# Lognormal transistor lifetimes: why does the failure rate peak, and how does the peak scale?

## Question

I am modelling the hot-carrier lifetimes of nMOS transistors with a lognormal law. My assumed parameters are a median $t_{50}$ of 1.0 × 10⁹ seconds and a width $s$, the standard deviation of the natural logarithm of the lifetime, of 0.3.

The damage in each of my model transistors grows with time. Does the failure rate of the survivors then keep growing too, at least if $s$ is small enough? If it turns over, where is the peak, how high is it, and how fast is the decay afterwards? I would like the limits of small and large $s$ with their first corrections, and I would like to know which regime my numbers are in.

## Answer

The failure rate of the survivors, or hazard, turns over for every $s>0$. Let $\phi$ and $\Phi$ be the standard normal density and distribution function, and put $z=\ln(t/t_{50})/s$. The hazard has a single maximum, at the root of

$$\frac{\phi(z)}{1-\Phi(z)}=z+s,$$

and at late times it falls as $\ln(t/t_{50})/(s^2t)$. For your width the peak lies at 2.30 times the median, when a fraction 0.00278 of the transistors still works.

### 1. Model and dimensional analysis

Let the damage at constant stress be $D(t)=At^n$ with $n>0$, and let a transistor fail when $D$ reaches a fixed value $D_c$. The prefactor $A$ is constant for each device. Across the population, $\ln(A/A_{50})$ is normal with mean zero and standard deviation $\sigma$. The lifetime $T=(D_c/A)^{1/n}$ is then lognormal, with

$$t_{50}=\left(\frac{D_c}{A_{50}}\right)^{1/n},\qquad s=\frac{\sigma}{n}.$$

The assumed values 0.5 for $n$ and 0.15 for $\sigma$ give your width. I take this law to hold for all $t>0$, and all numbers below belong to this model.

The failed fraction is $F=\Phi(z)$, the surviving fraction is $Q(z)=1-\Phi(z)$, and the density of lifetimes is $f=dF/dt=\phi(z)/(st)$. The hazard is defined as $h=f/Q$.

The four quantities $h$, $t$, $t_{50}$ and $s$ contain one dimension, time, so they form three dimensionless groups. Choose $ht_{50}$, $s$ and $L=\ln(t/t_{50})=sz$. The relation between them is

$$h\,t_{50}=\frac{e^{-L}}{s}\,\lambda\!\left(\frac{L}{s}\right),\qquad \lambda(z)=\frac{\phi(z)}{Q(z)}. \tag{1}$$

The median therefore sets the unit of time and has no regimes of its own. A change of stress that multiplies every $A$ by a factor $g$ multiplies the time of the peak by $g^{-1/n}$ and its height by $g^{1/n}$. It leaves the surviving fraction at the peak unchanged.

Equation (1) contains two scales of $L$. The function $\lambda(L/s)$ changes its form over $|L|\sim s$, while $e^{-L}$ changes over $|L|\sim1$. Their ratio $s$ decides the regime.

### 2. There is one peak for every width

Writing the integration variable in $Q$ as $z+u$ gives $Q=\phi(z)I_0(z)$, where

$$I_k(z)=\int_0^\infty u^k e^{-zu-u^2/2}\,du .$$

Hence $\lambda=1/I_0$. Let $\langle\cdot\rangle$ denote an average over $u>0$ with the weight $e^{-zu-u^2/2}/I_0$. This is an average over the survivors, $u$ being the amount by which $\ln(T/t_{50})/s$ exceeds $z$.

Integration by parts gives $I_1+zI_0=1$ and $I_2+zI_1=I_0$. Dividing both by $I_0$ and defining $m=\lambda-z$, we get

$$m(z)=\langle u\rangle>0,\qquad z\,m(z)=1-\langle u^2\rangle<1. \tag{2}$$

The derivative of such an average with respect to $z$ is minus its covariance with $u$. In particular,

$$m'(z)=-v,\qquad v=\langle u^2\rangle-m^2=1-\lambda m>0. \tag{3}$$

Since $\lambda>0$, we have $m>-z$, so $m\to\infty$ as $z\to-\infty$. For $z>0$, equation (2) gives $0<m<1/z$. Thus $m$ falls strictly from infinity to zero and takes each positive value once.

From (3), $\lambda'=1+m'=\lambda m$. The logarithmic slope of (1) is then

$$\frac{d\ln h}{d\ln t}=\frac{m(z)}{s}-1. \tag{4}$$

It is positive at early times, negative at late times, and changes sign once. **The hazard is therefore not monotonic for any $s>0$.** Marking values at the peak with a star,

$$\lambda(z_*)=z_*+s,\qquad \frac{t_*}{t_{50}}=e^{sz_*},\qquad h_*t_{50}=\frac{z_*+s}{s}\,e^{-sz_*}. \tag{5}$$

Differentiating (4) gives $d^2\ln h/dL^2=-v/s^2$. Near the peak, $\ln h\simeq\ln h_*-(L-L_*)^2/(2w^2)$, with a width in log time of

$$w=\frac{s}{\sqrt{1-s(z_*+s)}}. \tag{6}$$

Equation (2) also bounds the position of the peak. Since $m(z_*)=s$, we have $L_*=z_*m(z_*)=1-\langle u^2\rangle$, and so

$$t_*<e\,t_{50}\qquad\text{for every }s>0.$$

The covariance of $u^2$ with $u$ is positive for $u>0$, so $\langle u^2\rangle$ falls as $z$ grows. Because $z_*$ falls as $s$ grows, widening the distribution at a fixed median moves the peak steadily to earlier times.

### 3. Early, middle and late times

Both tails follow from one expansion. For large positive $z$, expand $e^{-u^2/2}$ inside $I_0$ and integrate term by term. The remainder of the exponential series is bounded by the first omitted term, so

$$I_0=\frac1z-\frac1{z^3}+\frac3{z^5}-\frac{15}{z^7}+O(z^{-9}).$$

Taking the reciprocal gives

$$\lambda=z+\frac1z-\frac2{z^3}+\frac{10}{z^5}+O(z^{-7}). \tag{7}$$

**Early times, $L<0$ and $|L|\gg s$.** Here $F\ll1$, and $h=f/(1-F)=f\,(1+F+\dots)$. The density is proportional to $\exp[-L^2/(2s^2)-L]$, so the hazard vanishes faster than any power of $t$ as $t\to0$. The symmetry of the normal law gives $F=Q(|z|)=\phi(z)/\lambda(|z|)$. With (7), this expresses the hazard through the failed fraction:

$$h=\frac{F\,\lambda(|z|)}{(1-F)\,st}=\frac{F\,|z|}{st}\left[1+\frac1{z^2}+O(z^{-4})\right]. \tag{8}$$

The slope (4) becomes $|L|/s^2-1+\lambda(z)/s$, and its last term vanishes in this limit. The effective power of $t$ thus keeps increasing toward earlier times.

**Near the median, $|L|\ll\min(s,1)$.** At $z=0$ we have $\lambda=m=\sqrt{2/\pi}$. Equations (1) and (4) give

$$h\,t_{50}=\frac{\sqrt{2/\pi}}{s}\left[1+\left(\frac{\sqrt{2/\pi}}{s}-1\right)L+O(L^2)\right]. \tag{9}$$

**Late times, $L\gg s$.** Inserting (7) into (1) gives

$$h=\frac{\ln(t/t_{50})}{s^2t}\left[1+\frac{s^2}{L^2}-\frac{2s^4}{L^4}+O\!\left(\frac{s^6}{L^6}\right)\right]. \tag{10}$$

Since $0<m<1/z$, the full bracket lies between $1$ and $1+s^2/L^2$ at every $t>t_{50}$. The hazard therefore exceeds the leading term by less than a fraction $\varepsilon$ once

$$t\ge t_{50}\exp\!\left(s/\sqrt{\varepsilon}\right). \tag{11}$$

The slope follows from (4) and (7):

$$\frac{d\ln h}{d\ln t}=-1+\frac1L-\frac{2s^2}{L^3}+O\!\left(\frac{s^4}{L^5}\right).$$

It approaches $-1$ from above, so the decay is slower than $1/t$. Two separate conditions appear here. The form (10) needs $L\gg s$, whereas a slope close to $-1$ needs $L\gg1$ as well. For a narrow distribution there is a window $s\ll L<1$ in which the leading term of (10) already describes the hazard and is still rising.

### 4. Narrow distributions, $s\ll1$

As $s\to0$, the root of $m(z_*)=s$ moves to large positive $z$, where (7) applies. Try $z_*=1/s+as+bs^3$. Then

$$m(z_*)=s-(a+2)\,s^3+(a^2+6a+10-b)\,s^5+O(s^7).$$

Setting the two corrections to zero gives $a=-2$ and $b=2$, so

$$z_*=\frac1s-2s+2s^3+O(s^5),\qquad \frac{t_*}{t_{50}}=\exp\!\left[1-2s^2+2s^4+O(s^6)\right]. \tag{12}$$

The peak time approaches the bound $e\,t_{50}$. The lifetimes themselves crowd into a relative range of order $s$ around the median, so the peak ends up about $1/s$ standard deviations out in the tail.

For the height, (5) contains the factors $s(z_*+s)=1-s^2+2s^4+O(s^6)$ and $e^{1-sz_*}=1+2s^2+O(s^6)$. The terms in $s^4$ cancel in their product. The first factor also fixes the width (6):

$$h_*t_{50}=\frac{1+s^2+O(s^6)}{e\,s^2},\qquad w=1+s^2+O(s^4). \tag{13}$$

The peak grows as $s^{-2}$, but its width in log time tends to one. The reason shows in the limit $s\to0$ at fixed $L$, where (8) and (10) give

$$s^2h\,t_{50}\;\to\;\begin{cases}0,&L<0,\\ L\,e^{-L},&L>0.\end{cases}$$

This curve contains no parameter and has its maximum $1/e$ at $L=1$. Its corner at $L=0$ is rounded over the range $|L|\sim s$, in which (9) shows that $s^2ht_{50}$ is of order $s$.

The limit $s\to0$ at fixed $L$ is compared in the figure with the full hazard (1), plotted as $s^2h\,t_{50}$ for four widths from 0.1 to 0.4. As $s$ shrinks, the corner at the median sharpens and the peak moves toward $L=1$ and the height $1/e$, while at late times all the curves approach $Le^{-L}$. For your width of 0.3, the peak lies at $L_*=$ 0.832 and has a scaled height of 0.401, against the limiting 0.368.

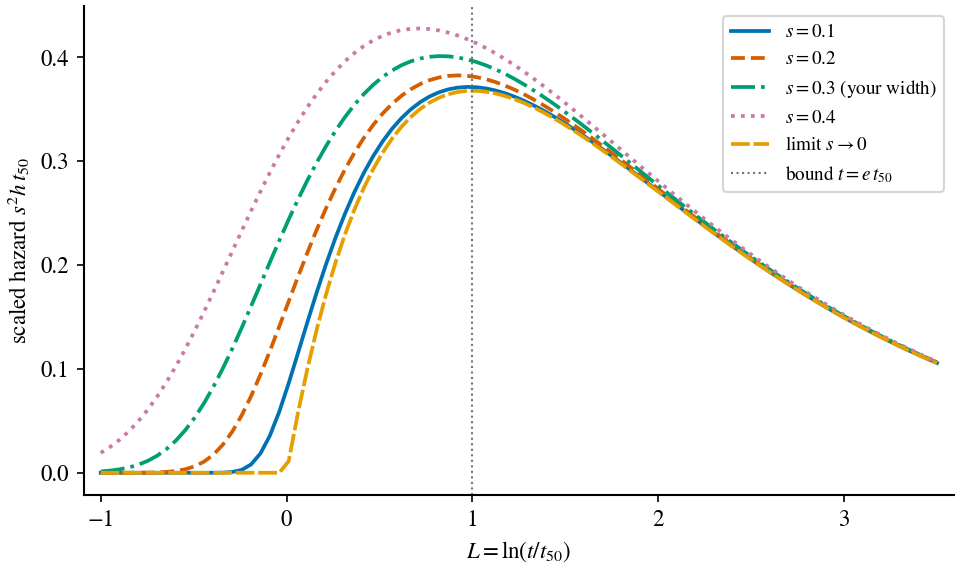

The surviving fraction at the peak is $Q_*=\phi(z_*)/(z_*+s)$. From (12), $z_*^2/2=1/(2s^2)-2+4s^2+O(s^4)$, and $1/(z_*+s)=s\,[1+s^2+O(s^4)]$. Therefore

$$Q_*=\frac{s}{\sqrt{2\pi}}\,\exp\!\left(2-\frac1{2s^2}\right)\left[1-3s^2+O(s^4)\right]. \tag{14}$$

This vanishes faster than any power of $s$. A narrow lognormal law has a falling branch, but the share of devices that live to reach it is exponentially small in $1/s^2$.

### 5. Wide distributions, $s\gg1$

Now the root moves to large negative $z$. Put $z_*=-s+\delta$, so that the peak condition reads $\delta=\lambda(z_*)$. Both $\delta$ and $s\delta=m\lambda$ tend to zero, because $\lambda$ has a Gaussian tail as $z\to-\infty$. Written out, the condition is

$$\delta=\frac{\phi(s)\,e^{s\delta-\delta^2/2}}{1-Q(s-\delta)}=\phi(s)\left[1+O\big(s\phi(s)\big)\right].$$

To first order in $\phi(s)$, the position of the peak is

$$z_*\simeq-s+\phi(s),\qquad \frac{t_*}{t_{50}}\simeq e^{-s^2}\left[1+s\phi(s)\right]. \tag{15}$$

The density has the slope $d\ln f/d\ln t=-z/s-1$, so its maximum lies at $z=-s$, that is, at $t=t_{50}e^{-s^2}$. The hazard peak approaches this point from later times. The failed fraction at the peak is $Q(s-\delta)\simeq Q(s)$, which tends to zero, so the division by the surviving fraction shifts the maximum less and less.

For the height, complete the square: $\phi(z_*)e^{-sz_*}=e^{s^2/2-\delta^2/2}/\sqrt{2\pi}$. Equations (1) and (6) then give

$$h_*t_{50}=\frac{e^{s^2/2}}{s\sqrt{2\pi}}\left[1+Q(s)+O\big(\phi(s)^2\big)\right],\qquad w\simeq s\left[1+\tfrac12 s\phi(s)\right]. \tag{16}$$

The corrections here are Gaussian in $s$, whereas those of the narrow limit are powers of $s$. At a width of 3, the numerical root gives 0.00450 for $\delta$, against 0.00443 for $\phi(s)$. In the wide limit the share of devices that fail on the falling branch tends to one.

### 6. The crossovers in $s$

**The peak crosses the median.** Setting $z_*=0$ in (5) gives

$$s_c=\sqrt{2/\pi},$$

which is 0.798. At this width $t_*=t_{50}$ and $h_*t_{50}=1$. For $s<s_c$ more than half of the devices fail while the hazard is rising, and for $s>s_c$ more than half fail while it is falling. Since $v(0)=1-2/\pi$, equation (3) gives the behaviour nearby:

$$z_*\simeq\frac{s_c-s}{1-2/\pi}.$$

**The peak height passes through a minimum.** By (13) and (16), $h_*t_{50}$ diverges in both limits. To locate its minimum, differentiate (1) at fixed $t$, using $\lambda'=\lambda m$:

$$\frac{\partial\ln h}{\partial\ln s}=-1-zm,\qquad \frac{\partial\ln h}{\partial\ln t_{50}}=-\frac ms. \tag{17}$$

At the peak $h$ is stationary in $t$, so the shift of $t_*$ makes no first-order contribution, and $d\ln h_*/d\ln s=-(1+L_*)$. As $s$ grows, $L_*$ falls steadily from $1$ to $-\infty$. There is thus a single minimum, reached when $t_*=t_{50}/e$. Solving $zm(z)=-1$ puts it at a width of 1.19, with $h_*t_{50}$ equal to 0.801. No lognormal law has a lower peak in units of $1/t_{50}$.

The table follows the peak through both crossovers, using the numerical roots of (5).

| $s$ | $z_*$ | $t_*/t_{50}$ | $h_*t_{50}$ | $Q_*$ | $w$ |
|---|---|---|---|---|---|
| 0.1 | 9.80 | 2.66 | 37.2 | 5.52 × 10⁻²³ | 1.01 |
| 0.2 | 4.61 | 2.52 | 9.57 | 1.98 × 10⁻⁶ | 1.04 |
| 0.3 | 2.77 | 2.30 | 4.46 | 0.00278 | 1.07 |
| 0.4 | 1.78 | 2.04 | 2.67 | 0.0376 | 1.12 |
| 0.798 | 0 | 1 | 1 | 1/2 | 1.32 |
| 1.5 | −1.31 | 0.139 | 0.889 | 0.906 | 1.77 |
| 3 | −2.996 | 1.25 × 10⁻⁴ | 12.0 | 0.999 | 3.02 |

### 7. Your numbers

Your width is below $s_c$, on the narrow side of both crossovers. Equations (12) to (14) compare with the numerical root as follows. For $t_*$ the correction is kept in the exponent.

| Quantity | Leading term | With first correction | Numerical |
|---|---|---|---|
| $z_*$ | 3.33 | 2.73 | 2.77 |
| $t_*/t_{50}$ | 2.72 | 2.27 | 2.30 |
| $h_*t_{50}$ | 4.088 | 4.455 | 4.458 |
| $Q_*$ | 0.00342 | 0.00250 | 0.00278 |
| $w$ | 1 | 1.09 | 1.07 |

**The peak.** With your median, the hazard peaks at 2.30 × 10⁹ seconds, at a height of 4.46 × 10⁻⁹ per second. It passes half this height at 0.910 times the median on the way up, and at 12.9 times the median on the way down.

**The tail.** At the peak, the hazard is 1.11 times the leading term of (10). For a tolerance $\varepsilon$ of 0.01, condition (11) is met from 20.1 times the median onward, where the surviving fraction is 7.6 × 10⁻²⁴.

**A life test.** To expect one survivor at the peak you need $1/Q_*$ devices, about 360. In a test of 100 independent devices, all fail before the peak with probability 0.76.

**A service time.** Take a service time of 3.0 × 10⁸ seconds, for which $z$ is −4.01 and the failed fraction is 2.99 × 10⁻⁵. Equation (1) gives a hazard of 1.41 × 10⁻¹² per second, and the two terms of (8) give 1.42 × 10⁻¹² per second. The slope (4) is 12.4, so the hazard is rising steeply. By (17), its logarithmic sensitivity is 15.1 to the width and −13.4 to the median.

### 8. Scaling with the number of transistors

Let a circuit contain $N$ independent transistors with this lifetime law, and let it fail when the first one does. Its survival probability is $Q^N$, so its hazard is $Nh$. The peak stays at the same time $t_*$ for every $N$, and the probability of reaching it is $Q_*^N$.

The median life of the circuit is $t_N=t_{50}e^{-sy}$, where $Q(y)=p$ and $p=1-2^{-1/N}$. For large $N$, $p\simeq(\ln2)/N$. Put $\Lambda=\ln(1/p)$. Equation (7) gives $\Lambda=y^2/2+\ln(y\sqrt{2\pi})+O(y^{-2})$, and one iteration starting from $y^2=2\Lambda$ yields

$$y^2=2\Lambda-\ln(4\pi\Lambda)+O\!\left(\frac{\ln\Lambda}{\Lambda}\right). \tag{18}$$

To leading order $\ln(t_N/t_{50})\simeq-s\sqrt{2\ln N}$, so the circuit median falls more slowly than any inverse power of $N$. For 1.0 × 10⁶ transistors of your width, $t_N/t_{50}$ is 0.235 from the numerical root and 0.236 from (18). For $s<s_c$ we have $t_N\le t_{50}<t_*$, so the circuit median lies on the rising branch for every $N$.

### 9. Why growing damage gives a falling hazard

The survivors at time $t$ are the devices with $A<A_{50}e^{-\sigma z}$. Their mean value of $\ln(T/t_{50})/s$ is $z+m=\lambda$, so the geometric mean of their prefactors is $A_{50}e^{-\sigma\lambda}$. At your peak this is 0.631 times $A_{50}$, and it keeps falling. Each device goes on degrading, while the surviving population consists of ever slower ones.

The hazard per unit of log time, $th=\lambda/s$, does rise at all times, because $\lambda'=\lambda m>0$. A fixed interval $dt$, however, covers a shrinking interval $dt/t$ of log time. By (10), $th$ grows logarithmically at late times, and division by $t$ then makes $h$ fall. The accumulated hazard $\int_0^t h\,dt'=-\ln Q\simeq L^2/(2s^2)$ still diverges, so each transistor fails in a finite time with probability one, even though the hazard tends to zero.